What matching radius should I use to overlay optical defects on SRAM bitmap fails, and how does it scale?

I compare defect coordinates from an optical inspection with the single-bit fails of an SRAM bitmap, and I call a defect and a fail a match when they lie within a distance r. As a model I assume a registration error of s = 3 µm per axis, a probability p = 0.3 that a fail has a true partner in the defect list, and a background of D = 50 unrelated defects per cm². Which r gives the most true minus false matches? What happens when s, p or D becomes very small or very large?

Answer

The best radius r* satisfies

r*² = 2s²L, with L = ln[p/(2πs²D)],   (1)

provided L > 0. For L ≤ 0 every positive radius gives more false than true matches on average.

Premises

• Each fail is a point and has, with probability p, one partner in the defect list.
• The partner's offsets along the two axes are independent Gaussians of zero mean and standard deviation s.
• The other defects form a Poisson process of uniform density D, independent of the partner, and the search disc lies inside the inspected area.
• Every fail–defect pair within r is counted, scoring +1 if the defect is the partner and −1 otherwise.

Write T and F for the expected true and false matches per fail, and G = T − F for the expected score.

Dimensional analysis

Length is the one dimension in the problem, so the independent dimensionless groups are r/s, s²D and p. T is proportional to p and F to D, so multiplying p and D by a common factor rescales G without moving its maximum. Hence r*/s depends on s²D and p through their ratio. Define

u = r²/(2s²),  b = 2πs²D,  ε = b/p.

At distance r from a fail the areal density of partners is [p/(2πs²)] exp(−u), so ε is the background density divided by the peak partner density, and L = ln(1/ε).

The optimum

Integrating both densities over the disc gives T = p[1 − exp(−u)] and F = πr²D = pεu. Therefore

G/p = 1 − exp(−u) − εu.   (2)

The slope with respect to u is exp(−u) − ε, which decreases monotonically. For ε ≥ 1 it is negative at every u > 0, and the best radius is zero. For ε < 1 it vanishes at u = L, which proves (1): the disc should end where the partner density has fallen to the background density.

At this radius a fraction ε of the partners is missed, and

T* = p(1 − ε),  F* = pεL,  G* = p(1 − ε − εL).   (3)

The purity, defined as T*/(T* + F*), is Q = (1 − ε)/(1 − ε + εL).

Small and large radius

Take ε < 1. For u ≪ 1, equation (2) becomes G/p = (1 − ε)u − u²/2 + …, so the score starts out proportional to the disc area.

For u ≫ 1 the true matches saturate and G/p approaches 1 − εu, with the correction −exp(−u). The score returns to zero at u₀ = [1 − exp(−u₀)]/ε. For small ε, one iteration from u₀ = 1/ε gives the break-even radius

r₀ ≈ √[p/(πD)] · [1 − ½ exp(−1/ε)],

which is independent of s at leading order.

Setting u = L + Δ in (2) gives the cost of a mistuned radius:

G* − G = pε[exp(−Δ) − 1 + Δ] = pε(Δ²/2 − Δ³/6 + …).

Beyond |Δ| of order 1 the cost grows linearly in Δ for an oversized disc and exponentially in |Δ| for an undersized one.

Small and large ε

For ε ≪ 1, the score falls short of its ceiling p by the fraction ε(1 + L), and Q = 1 − εL + O(ε²L²). The shortfall consists of pε missed partners and pεL false matches per fail. Their ratio is L, so the crossover lies at

L = 1,  ε = 1/e,  r* = √2 s.

Below this ε false matches outnumber missed partners, and above it the order is reversed.

Near the threshold put ε = 1 − δ with δ ≪ 1. Then L = δ + δ²/2 + δ³/3 + …, and (1) and (3) give

r* = s√(2δ) · (1 + δ/4 + …),
G*/p = δ²/2 + δ³/6 + …,
Q = 1/2 + δ/8 + ….

The score vanishes quadratically because the disc area and the excess of partner density over background are each proportional to δ.

Scaling with each parameter

Differentiating (1) gives the local exponents

∂ln r*/∂ln s = 1 − 1/L,
∂ln r*/∂ln p = −∂ln r*/∂ln D = 1/(2L).

Registration error. The threshold ε = 1 lies at s₁ = √[p/(2πD)], and

r* = 2s√[ln(s₁/s)].

As s → 0 the radius tends to zero while r*/s diverges. At the other end, s = s₁(1 − η) with η ≪ 1 gives r* = 2s₁√η · (1 − 3η/4 + …). The exponent of s changes sign at L = 1, so the radius peaks at the crossover sₓ = s₁/√e, where

rₘₐₓ = √[p/(πeD)].

Beyond sₓ, worse registration calls for a smaller radius. Since F* = πr*²D, it also follows that F* ≤ p/e for every s.

Background density. The threshold is D₁ = p/(2πs²), approached with δ = 1 − D/D₁, and the crossover is D₁/e. As D → 0 the radius diverges as s√[2 ln(D₁/D)]. Multiplying D by k multiplies r* by √(1 − (ln k)/L), which is 1 − (ln k)/(2L) to first order when |ln k| ≪ L.

Partner probability. The threshold is p = b, approached with δ = 1 − b/p. The crossover is p = eb, which lies in the allowed range if eb ≤ 1. For b < 1 the radius stays finite as p → 1:

r* = s√[2 ln(1/b)] · {1 − (1 − p)/[2 ln(1/b)] + …}.

Keeping just the nearest defect

Now replace the fourth premise: each fail is matched to its nearest defect, if that lies within r. A partner at u then scores if no background defect is closer, which has probability exp(−bu). A background defect at u scores if no other background defect is closer and no partner is closer either, the latter with probability 1 − p + p exp(−u). The new score Gₙ therefore obeys

dGₙ/du = exp(−bu) · {p exp(−u) − b[1 − p + p exp(−u)]}.

At u = 0 the slope is p − b, so the threshold is unchanged. For b < p < 1 the slope changes sign once, at

uₙ = L + ln[(1 − b)/(1 − p)].

The optimal radius is thus larger than (1). For small p at fixed ε the shift is uₙ − L = p(1 − ε) + O(p²), so the two counting rules agree as p → 0. As p → 1 the shift diverges as −ln(1 − p).

How does the best radius change under the two counting rules as the registration worsens? Plotted against s at p = 0.3 and D = 50 cm⁻², r* first rises almost in proportion to s, peaks at rₘₐₓ = 265 µm for sₓ = 187 µm, and falls to zero at s₁ = 309 µm. The nearest-defect radius lies above r* but vanishes at the same threshold, beyond which no positive radius pays.

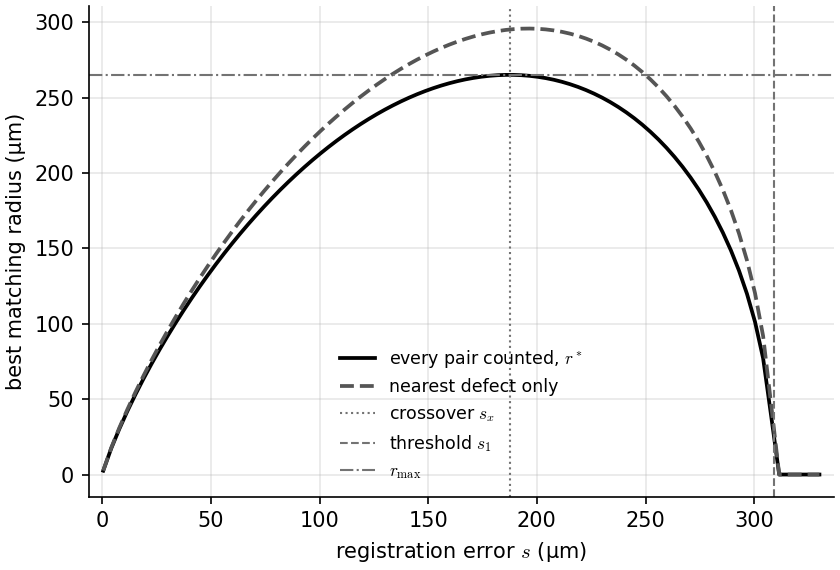

Numbers for your model

Your assumed parameters give ε = 9.42 × 10⁻⁵ and L = 9.27, on the small-ε side of the crossover. The optimum is

r* = 12.9 µm = 4.31 s.

Per fail there are 2.83 × 10⁻⁵ missed partners and 2.62 × 10⁻⁴ false matches. The local exponents are 0.892 for s and −0.0539 for D, and a tenfold background reduces the radius to 11.2 µm. The nearest-defect rule gives 13.2 µm.

The score G/p is 0.9990 at r*, 0.9965 at twice that radius and 0.9013 at half of it, so halving costs more than doubling. Break-even is at r₀ = 437 µm.

Varying one parameter at a time, the crossovers and thresholds are:

• s: crossover at 187 µm, threshold at 309 µm.
• D: crossover at 1.95 × 10⁵ cm⁻², threshold at 5.31 × 10⁵ cm⁻².
• p: crossover at 7.69 × 10⁻⁵, threshold at 2.83 × 10⁻⁵.

With p and D fixed, further assumed values of s, together with sₓ, trace the rise and fall of the radius:

s (µm) | ε | r* (µm) | G*/p | Q
3 | 9.42 × 10⁻⁵ | 12.9 | 0.9990 | 0.9991
30 | 0.00942 | 91.6 | 0.9466 | 0.9575
100 | 0.105 | 212 | 0.6590 | 0.7912
187 | 0.368 | 265 | 0.2642 | 0.6321
280 | 0.821 | 176 | 0.0171 | 0.5250